\section*{Best piezoresistor depth and length in the flicker-noise limit}

\subsection*{Problem}

A silicon cantilever senses a shear force $F$ applied at its tip, perpendicular to its top surface. The beam has thickness $t=10\,\mu\mathrm{m}$, width $b=20\,\mu\mathrm{m}$ and length $L=300\,\mu\mathrm{m}$. Its axis lies along $[110]$ and its top surface is $(001)$. The compiled elastic constants of silicon (Oses 2018) are $C_{11}=165.64\,\mathrm{GPa}$, $C_{12}=63.94\,\mathrm{GPa}$ and $C_{44}=79.51\,\mathrm{GPa}$.

The strain gauge is a uniformly doped p-type loop with two parallel legs, each of width $w=5\,\mu\mathrm{m}$. Each leg starts at the clamp, runs a length $\ell$ along the beam, and reaches from the top surface to a depth $d$. The legs are electrically isolated from the rest of the beam and joined at their far ends by an ideal link without resistance or noise.

The gauge is a model with four assumed parameters, all independent of $d$ and $\ell$:
\begin{itemize}
\item hole density $p=10^{18}\,\mathrm{cm^{-3}}$;
\item hole mobility $\mu=150\,\mathrm{cm^2/(V\,s)}$;
\item longitudinal piezoresistive coefficient $\pi_l=6 \times 10^{-10}\,\mathrm{Pa^{-1}}$;
\item Hooge parameter $\alpha_H=10^{-5}$.
\end{itemize}
The resolutions found below are therefore those of this model. A noiseless current source sets a voltage $V=3\,\mathrm{V}$ across the gauge, which is held at $T=300\,\mathrm{K}$. The measurement band has sharp edges at $f_1=0.1\,\mathrm{Hz}$ and $f_2=10\,\mathrm{Hz}$.

\begin{enumerate}
\item[(a)] Derive the force resolution set by Hooge flicker noise as a function of $d$ and $\ell$.
\item[(b)] Find the best depth and length.
\item[(c)] Evaluate the force and displacement resolution of that design.
\item[(d)] Find the penalty for choosing another depth or length.
\item[(e)] Add Johnson noise and bound the improvement that a new optimisation could bring.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Signal, noise and resolution}

We treat the cantilever as a linear Euler--Bernoulli beam under quasi-static load, with the same elastic constants inside and outside the gauge. The resistivity is taken to respond to the axial stress alone. The resolution is defined as the force whose signal equals the root-mean-square (rms) noise in the band.

Measure $x$ from the clamp and $z$ downward from the top surface. Tensile stress is positive, and a positive force points along $+z$, which stretches the top surface. The bending moment is $F(L-x)$, the neutral plane lies at $z=t/2$, and the second moment of area is $I=bt^3/12$. The axial stress is then
\begin{equation}
\sigma(x,z)=\frac{F(L-x)(t/2-z)}{I}
=\sigma_0\left(1-\frac{x}{L}\right)\left(1-\frac{2z}{t}\right),
\qquad \sigma_0=\frac{6FL}{bt^2}.
\end{equation}

Stress changes the resistivity from $\rho$ to $\rho(1+\pi_l\sigma)$, and we work to first order in $\pi_l\sigma$. Take each cross-section of a leg as an equipotential. Within a slice of length $dx$ the layers conduct in parallel, so the slice conductance changes by the fraction $-\pi_l$ times the depth average of $\sigma$. The slice resistance changes by the opposite fraction. The slices add in series, so the gauge resistance $R$ follows the volume average of the stress. With $u=d/t$ and $v=\ell/L$,
\begin{equation}
\frac{\Delta R}{R}
=\frac{\pi_l}{\ell d}\int_0^{\ell}\!\int_0^{d}\sigma\,dz\,dx
=\frac{6\pi_l L}{bt^2}\,(1-u)\left(1-\frac{v}{2}\right)F
\equiv sF .
\label{eq:signal}
\end{equation}
The sensitivity $s$ falls as the gauge extends into regions of lower stress. It vanishes at $u=1$, where the tensile and compressive halves cancel, so we consider $0<u<1$ and $0<v\le 1$.

For a homogeneous resistor with uniform current density and $N$ carriers, Hooge's law gives the one-sided voltage noise density
\begin{equation}
S_H(f)=\frac{\alpha_H V^2}{Nf},
\qquad N=2pw\ell d=2pwtL\,uv .
\label{eq:hooge}
\end{equation}
Integrating over the band gives the relative rms noise
\begin{equation}
\delta=\frac{1}{V}\left(\int_{f_1}^{f_2}S_H\,df\right)^{1/2}
=\sqrt{\frac{\alpha_H\Lambda}{N}},
\qquad \Lambda=\ln\frac{f_2}{f_1}.
\label{eq:noise}
\end{equation}
A larger gauge holds more carriers and has less relative noise. At constant current the signal voltage is $VsF$ and the noise voltage is $V\delta$. The bias cancels from their ratio, and the Hooge-limited resolution is
\begin{equation}
F_H=\frac{\delta}{s}
=\frac{bt^2}{6\pi_l L}\sqrt{\frac{\alpha_H\Lambda}{2pwtL}}\;\frac{1}{g(u,v)},
\qquad
g=\sqrt{u}\,(1-u)\,\sqrt{v}\left(1-\frac{v}{2}\right).
\label{eq:resolution}
\end{equation}

\subsubsection*{(b) Best depth and length}

With the beam, leg width, gauge parameters and band fixed, minimising $F_H$ means maximising $g$. This function separates into two factors of the same form:
\begin{equation}
g=\sqrt{2}\,h(u)\,h(v/2),
\qquad h(y)=\sqrt{y}\,(1-y),
\qquad h'(y)=\frac{1-3y}{2\sqrt{y}} .
\end{equation}
The derivative is positive below $y=1/3$ and negative above it. The maximum over the allowed range is therefore $h(1/3)=2/(3\sqrt{3})$. Setting $u=1/3$ and $v/2=1/3$ gives
\begin{equation}
\boxed{\;d_{\mathrm{opt}}=\frac{t}{3},\qquad \ell_{\mathrm{opt}}=\frac{2L}{3}\;}
\end{equation}
Both results express one rule. The stress falls linearly to zero over the distance $t/2$ in depth and over the distance $L$ in length, and the best gauge covers two thirds of each distance. Neither fraction depends on $p$, $\pi_l$, $\alpha_H$, $w$ or the band, because these enter Eq.~\eqref{eq:resolution} as a prefactor.

At the optimum the mean stress in the gauge is $4\sigma_0/9$ and $g=4\sqrt{2}/27$. Equation~\eqref{eq:resolution} becomes
\begin{equation}
F_{\mathrm{opt}}=\frac{9}{16}\,\frac{b}{\pi_l}\left(\frac{t}{L}\right)^{3/2}
\sqrt{\frac{\alpha_H\Lambda}{pw}} .
\label{eq:best}
\end{equation}

\subsubsection*{(c) Numerical values}

The best gauge has $d=3.33\,\mu\mathrm{m}$ and $\ell=200\,\mu\mathrm{m}$. Its carrier number is
\begin{equation}
N=2\,(1.00 \times 10^{6}\,\mu\mathrm{m}^{-3})(5\,\mu\mathrm{m})(200\,\mu\mathrm{m})(3.33\,\mu\mathrm{m})
=6.67 \times 10^{9}.
\end{equation}
With $\Lambda=4.61$, Eq.~\eqref{eq:noise} gives $\delta=8.31 \times 10^{-8}$. From Eq.~\eqref{eq:signal}, with $1\,\mathrm{Pa}=1\,\mathrm{N/m^2}$,
\begin{equation}
s=\frac{8\pi_l L}{3bt^2}
=\frac{8\,(6 \times 10^{-10}\,\mathrm{m^2/N})(3.00 \times 10^{-4}\,\mathrm{m})}{3\,(2.00 \times 10^{-5}\,\mathrm{m})(1.00 \times 10^{-5}\,\mathrm{m})^2}
=240\,\mathrm{N^{-1}} .
\end{equation}
The force resolution, equal to that of Eq.~\eqref{eq:best}, is
\begin{equation}
F_{\mathrm{opt}}=\frac{8.31 \times 10^{-8}}{240\,\mathrm{N^{-1}}}
=0.346\,\mathrm{nN}.
\end{equation}
At the terminals, the responsivity is $Vs=720\,\mathrm{V/N}$ and the flicker noise is $V\delta=249\,\mathrm{nV}$ rms.

Converting force to displacement requires Young's modulus $E$ along $[110]$. In the cubic axes, a uniaxial stress $\sigma$ in this direction has the Voigt components $\sigma_1=\sigma_2=\sigma_6=\sigma/2$. The axial strain is $\sigma[(S_{11}+S_{12})/2+S_{44}/4]$, where the compliance matrix $S_{ij}$ is the inverse of $C_{ij}$. Hence
\begin{equation}
\frac{1}{E}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac{1}{4C_{44}},
\qquad E=169\,\mathrm{GPa}.
\end{equation}
Integrating the curvature $F(L-x)/(EI)$ twice from the clamp gives the tip deflection $FL^3/(3EI)$. The stiffness and the displacement resolution are
\begin{equation}
k=\frac{Ebt^3}{4L^3}=31.3\,\mathrm{N/m},
\qquad
\frac{F_{\mathrm{opt}}}{k}=11.1\,\mathrm{pm}.
\end{equation}

\subsubsection*{(d) Penalty away from the optimum}

Because $g$ separates, the penalties for depth and length multiply:
\begin{equation}
\frac{F_H}{F_{\mathrm{opt}}}=P\!\left(\frac{d}{t}\right)P\!\left(\frac{\ell}{2L}\right),
\qquad
P(y)=\frac{2}{3\sqrt{3}\,\sqrt{y}\,(1-y)} .
\end{equation}
Each row of the table gives the factor incurred by choosing either the listed depth or the listed length, with the other dimension at its optimum.

\begin{center}
\begin{tabular}{cccc}
\hline
$y$ & $d$ ($\mu$m) & $\ell$ ($\mu$m) & $P(y)$\\
\hline
$1/20$ & $0.500$ & $30$ & $1.81$\\
$1/10$ & $1$ & $60$ & $1.35$\\
$1/5$ & $2$ & $120$ & $1.08$\\
$1/3$ & $3.33$ & $200$ & $1$\\
$1/2$ & $5$ & $300$ & $1.09$\\
\hline
\end{tabular}
\end{center}

Since $h$ has a single maximum, any depth from $t/5$ to $t/2$ raises $F_H$ by less than one tenth. The same holds for any length from $2L/5$ to $L$. A compact gauge with $d=1\,\mu\mathrm{m}$ and $\ell=60\,\mu\mathrm{m}$ has $1.82$ times the sensitivity of the best design, but $3.33$ times its relative noise. Its resolution is therefore worse, at $0.633\,\mathrm{nN}$.

A broad minimum at $d=t/3$ appears for every gauge length in the figure, which shows $F_H$ against depth for four lengths, with the beam, leg width, gauge parameters and band fixed at the values of the problem. Shallower gauges lose resolution because they hold fewer carriers, and deeper ones because their mean stress is lower. Changing the length only shifts the curve along the logarithmic axis, and the lowest curve, for $\ell=2L/3$, touches $F_{\mathrm{opt}}=0.346\,\mathrm{nN}$.

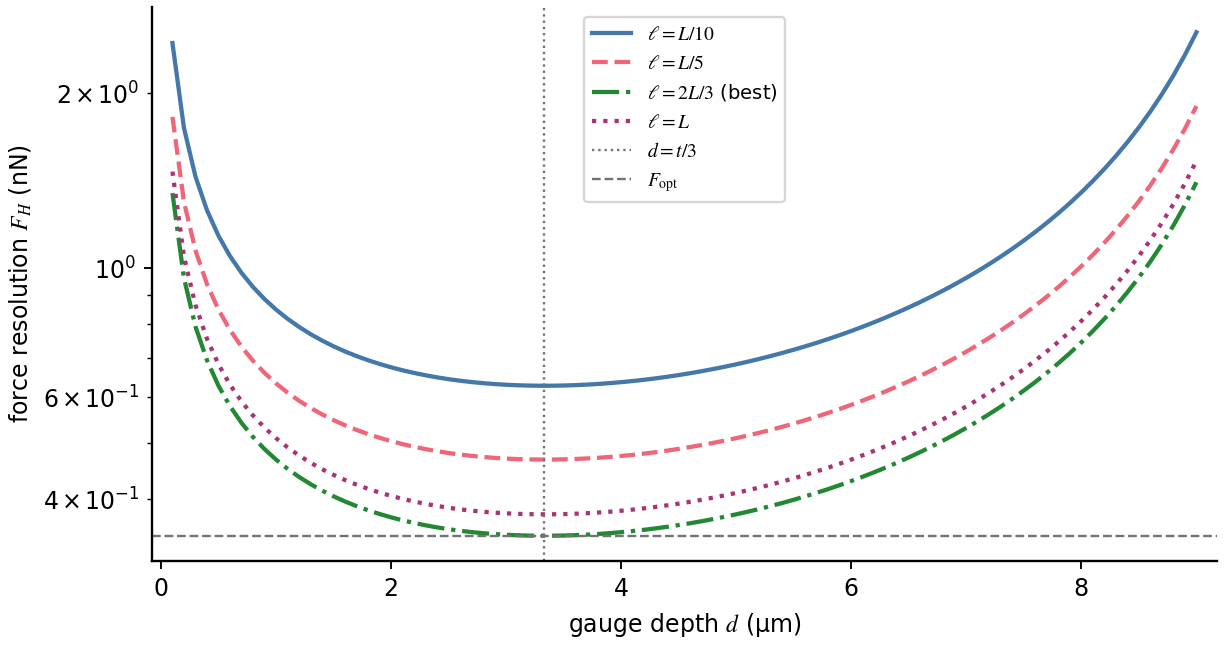

\subsubsection*{(e) Johnson noise}

With $q$ the elementary charge, the resistance of the best gauge is
\begin{equation}
R=\frac{2\ell}{qp\mu wd}=9.99\,\mathrm{k}\Omega ,
\end{equation}
so the source supplies $V/R=0.300\,\mathrm{mA}$. The one-sided Johnson noise density is $4k_BTR$, where $k_B$ is Boltzmann's constant. Equating it to Eq.~\eqref{eq:hooge} and using $RN=4\ell^2/(q\mu)$ gives the corner frequency
\begin{equation}
f_c=\frac{\alpha_H q\mu V^2}{16k_BT\ell^2}=81.6\,\mathrm{Hz}.
\end{equation}
This lies above $f_2$, so flicker noise exceeds Johnson noise throughout the band. We take these two sources as uncorrelated and as the whole noise of the model, so their variances add. The ratio $r$ of the Johnson variance to the flicker variance, and the total resolution, are
\begin{equation}
r=\frac{f_2-f_1}{f_c\Lambda}=0.0263,
\qquad
F_{\mathrm{tot}}=F_{\mathrm{opt}}\sqrt{1+r}=0.351\,\mathrm{nN}.
\end{equation}
For any other depth and length, the total resolution is at least the corresponding $F_H$, which is at least $F_{\mathrm{opt}}$. The gauge of depth $3.33\,\mu\mathrm{m}$ and length $200\,\mu\mathrm{m}$ is therefore within $1.3$ percent of the best resolution that any choice of $d$ and $\ell$ can reach with both noise sources present.